# Margin comments: reading a Jahn–Teller mode out of two energies

**The data.** An $E\otimes e$ model describes the orbital ground doublet of the GeV$^-$ centre. It keeps one degenerate mode of quantum $\hbar\omega$ and linear coupling $k>0$, and leaves out spin–orbit and quadratic coupling. Energies count from the electronic degeneracy at the undistorted geometry. Two values, made for this exercise in the form a calculation would report them, are

- lowest vibronic energy: $\mathcal E=$ 38 meV,
- depth of the adiabatic minimum below zero: $\Lambda=$ 30 meV.

Each is rounded, with an error of at most $u=$ 0.5 meV. Wanted are $\hbar\omega$ and $k$.

**Comment 1, on "the Hamiltonian is".** With $[q_i,p_j]=i\delta_{ij}$ and energies in units of $\hbar\omega$,

$$H=\tfrac12(p^2+q^2)+kW,\qquad W=q_1\sigma_x+q_2\sigma_y .$$

Put $a_i=(q_i+ip_i)/\sqrt2$, $a_\pm=(a_1\mp ia_2)/\sqrt2$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$. Then $a_+^\dagger+a_-=q_1+iq_2$, so that

$$H=a_+^\dagger a_++a_-^\dagger a_-+1+k\left[(a_+^\dagger+a_-)\sigma_-+(a_++a_-^\dagger)\sigma_+\right].$$

Since $W$ has the eigenvalues $\pm|q|$ at fixed $q$, the lower sheet is $q^2/2-k|q|$. Its minimum is $-k^2/2$, at $|q|=k$. The second datum therefore means

$$\Lambda=\tfrac12k^2\hbar\omega .$$

**Comment 2, on "completing the square".** Let $A=a_++k\sigma_-$ and $B=a_-+k\sigma_+$. The terms quadratic in $k$ in $A^\dagger A+B^\dagger B$ add up to $k^2(\sigma_+\sigma_-+\sigma_-\sigma_+)=k^2$, and the linear terms are those of $H$. Hence

$$H=A^\dagger A+B^\dagger B+1-k^2,\qquad E_0\ge1-k^2 .$$

Equality would require a ground state with $A\psi=B\psi=0$, hence $[A,B]\psi=0$. But $[A,B]=-k^2\sigma_z$, which annihilates no non-zero state. For $k>0$ the inequality is strict.

**Comment 3, on "a displaced product state".** Take the electronic state with $\sigma_x=-1$ and the oscillator ground state with $q_1$ displaced by $d$. The mean of $\sigma_y$ vanishes, so the mean energy is

$$1+\tfrac12d^2-kd .$$

At $d=k$ this equals $1-k^2/2$. The trial state is no eigenstate, because $kq_2\sigma_y$ adds a component with $\sigma_x=+1$. Its energy thus lies strictly above $E_0$, and

$$1-k^2<E_0<1-\tfrac12k^2 .$$

**Comment 4, what the bounds say about the data.** Multiply by $\hbar\omega$ and insert $k^2\hbar\omega=2\Lambda$:

$$\mathcal E+\Lambda<\hbar\omega<\mathcal E+2\Lambda .$$

No diagonalisation has been needed. The central data place $\hbar\omega$ between 68 and 98 meV. With the rounding errors at their least favourable signs, the limits become 67 and 99.5 meV. Writing $r=\mathcal E/\Lambda$, one also has

$$\frac{2}{r+2}<k^2<\frac{2}{r+1},$$

which for the central data puts $k$ between 0.782 and 0.939.

**Comment 5, on "the slope is the mean coupling".** For a fixed normalised state, $\langle H\rangle$ is linear in $k$. $E_0(k)$ is the lowest of these linear functions, hence concave. The Hellmann–Feynman theorem gives $E_0'(k)=\langle W\rangle$, provided that the degeneracy of the ground level does no harm. It does none, as follows.

The conserved quantity $a_+^\dagger a_+-a_-^\dagger a_-+\sigma_z/2$ separates $H$ into sectors. In each, the upper and lower spin components carry the angular factors $e^{il\varphi}$ and $e^{i(l+1)\varphi}$. The radial operators of different sectors differ in their centrifugal terms alone, $l^2/2q^2$ and $(l+1)^2/2q^2$. For $l\ge0$ these grow with $l$, and $l\to-l-1$ exchanges them. The ground level therefore belongs to $l=0$ and its partner $l=-1$.

In the sector $l=0$, order the states $|n_+,n_-,\sigma\rangle$ as

$$|0,0,\uparrow\rangle,\ |1,0,\downarrow\rangle,\ |1,1,\uparrow\rangle,\ |2,1,\downarrow\rangle,\dots$$

and number them $m=0,1,2,\dots$ Then $H$ is tridiagonal:

$$H_{mm}=m+1,\qquad H_{m,m+1}=k\sqrt{\lfloor m/2\rfloor+1}.$$

For $k>0$ no off-diagonal element vanishes, so each eigenvalue is simple within the sector and the theorem applies there. The partner sector has the same slope by symmetry.

**Comment 6, from an interval to a value.** Substitute $q=kx$ and divide the energy by $\Lambda$. The ground-state equation becomes

$$\left[\lambda p_x^2+x^2+2(x_1\sigma_x+x_2\sigma_y)\right]\psi=r\psi,\qquad \lambda=\left(\frac{\hbar\omega}{2\Lambda}\right)^2=\frac1{k^4}.$$

The unknown now multiplies the kinetic term alone. The lowest eigenvalue of the bracket has the slope $\langle p_x^2\rangle>0$ in $\lambda$, so it increases. By Comment 3 it lies between $2\sqrt\lambda-2$ and $2\sqrt\lambda-1$. For $r>-1$ it therefore passes through $r$ exactly once, and the data fix one $\lambda$.

No search is needed, because $\lambda$ is itself an eigenvalue:

$$\left[r-x^2-2(x_1\sigma_x+x_2\sigma_y)\right]\psi=\lambda p_x^2\psi .$$

The largest $\lambda$ is the one wanted: where an excited level equals $r$, the ground level is at most $r$, which puts that $\lambda$ no higher. With the first two dozen states of the chain, now built from oscillator states in $x$, the result is

$$k=\lambda^{-1/4}= 0.833,\qquad \hbar\omega=\frac{2\Lambda}{k^2}= 86.6\ \text{meV}.$$

Both values lie inside the intervals of Comment 4. Put back into the tridiagonal matrix, this $k$ gives $E_0=$ 0.439, and $\hbar\omega E_0$ reproduces $\mathcal E$.

The value of $\hbar\omega$ from the eigenvalue problem draws closer to its upper limit as $\mathcal E$ grows. It is plotted here against $\mathcal E$ at fixed $\Lambda=$ 30 meV, together with the two limits of Comment 4. The vertical line marks the central datum, $\mathcal E=$ 38 meV, where the limits alone still leave a wide interval.

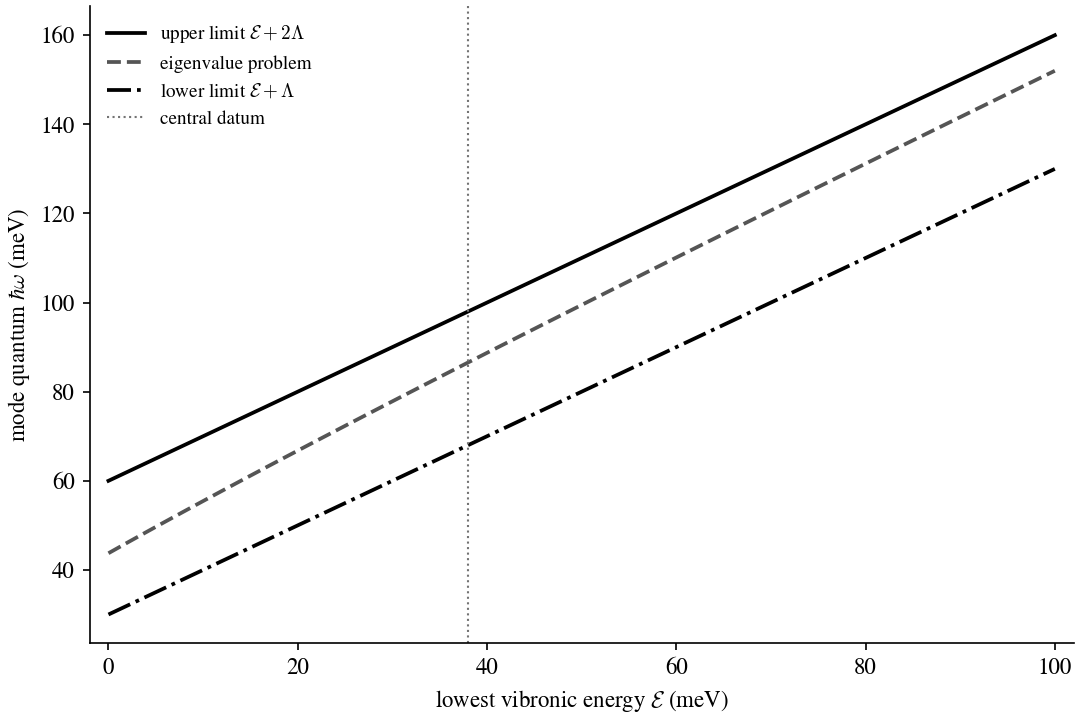

**Comment 7, how errors carry through.** Let $D=-E_0'(k)=-\langle W\rangle$. Differentiating $r=2E_0/k^2$ gives

$$\frac{dr}{dk}=-\frac{4\tau}{k^3},\qquad \tau=E_0+\tfrac12kD .$$

With $\delta r=(\delta\mathcal E-r\,\delta\Lambda)/\Lambda$ and $\hbar\omega=2\Lambda/k^2$, the first-order errors are

$$\delta k=-\frac{k^3}{4\tau\Lambda}\left(\delta\mathcal E-r\,\delta\Lambda\right),\qquad
\delta(\hbar\omega)=\frac1\tau\left(\delta\mathcal E+\frac Dk\,\delta\Lambda\right).$$

Concavity limits the amplification. The tangent at $k$, continued to zero coupling, lies on or above $E_0(0)=1$, so $1\le E_0+kD$. This gives

$$D\ge\frac{1-E_0}{k}>0,\qquad \tau\ge\frac{1+E_0}{2}.$$

An error in $\mathcal E$ alone thus enters $\hbar\omega$ with a factor of at most $2/(1+E_0)=$ 1.39. The factor itself is $1/\tau=$ 1.08, and the factor for $\Lambda$ is $D/(k\tau)=$ 1.51.

The signs decide the worst case. For $\hbar\omega$ both coefficients are positive, so errors of equal sign add. For $k$, with $r>0$, errors of opposite sign add. Hence

$$|\delta(\hbar\omega)|\le\frac u\tau\left(1+\frac Dk\right)= 1.3\ \text{meV},\qquad
|\delta k|\le\frac{k^3u}{4\tau\Lambda}(1+r)= 0.0059$$

to first order in $u$.

**Comment 8, the same limits without linearisation.** By Comment 6, $k$ falls as $r$ rises. Its extremes therefore occur at the largest and smallest $r$ that the rounding permits. The positive coefficients of Comment 7 make $\hbar\omega$ increase with both data, so its extremes occur where both errors are $-u$ or both are $+u$. Solving the eigenvalue problem again at these corners gives

| Parameter | Lower limit | From central data | Upper limit |
|---|---|---|---|
| $\hbar\omega$ (meV) | 85.3 | 86.6 | 87.9 |
| $k$ | 0.827 | 0.833 | 0.838 |

The two errors are linked through $k^2\hbar\omega=2\Lambda$, so the limits for $\hbar\omega$ and $k$ can't be combined freely. The inferred pair belongs to the linear one-mode model and to the data made for it.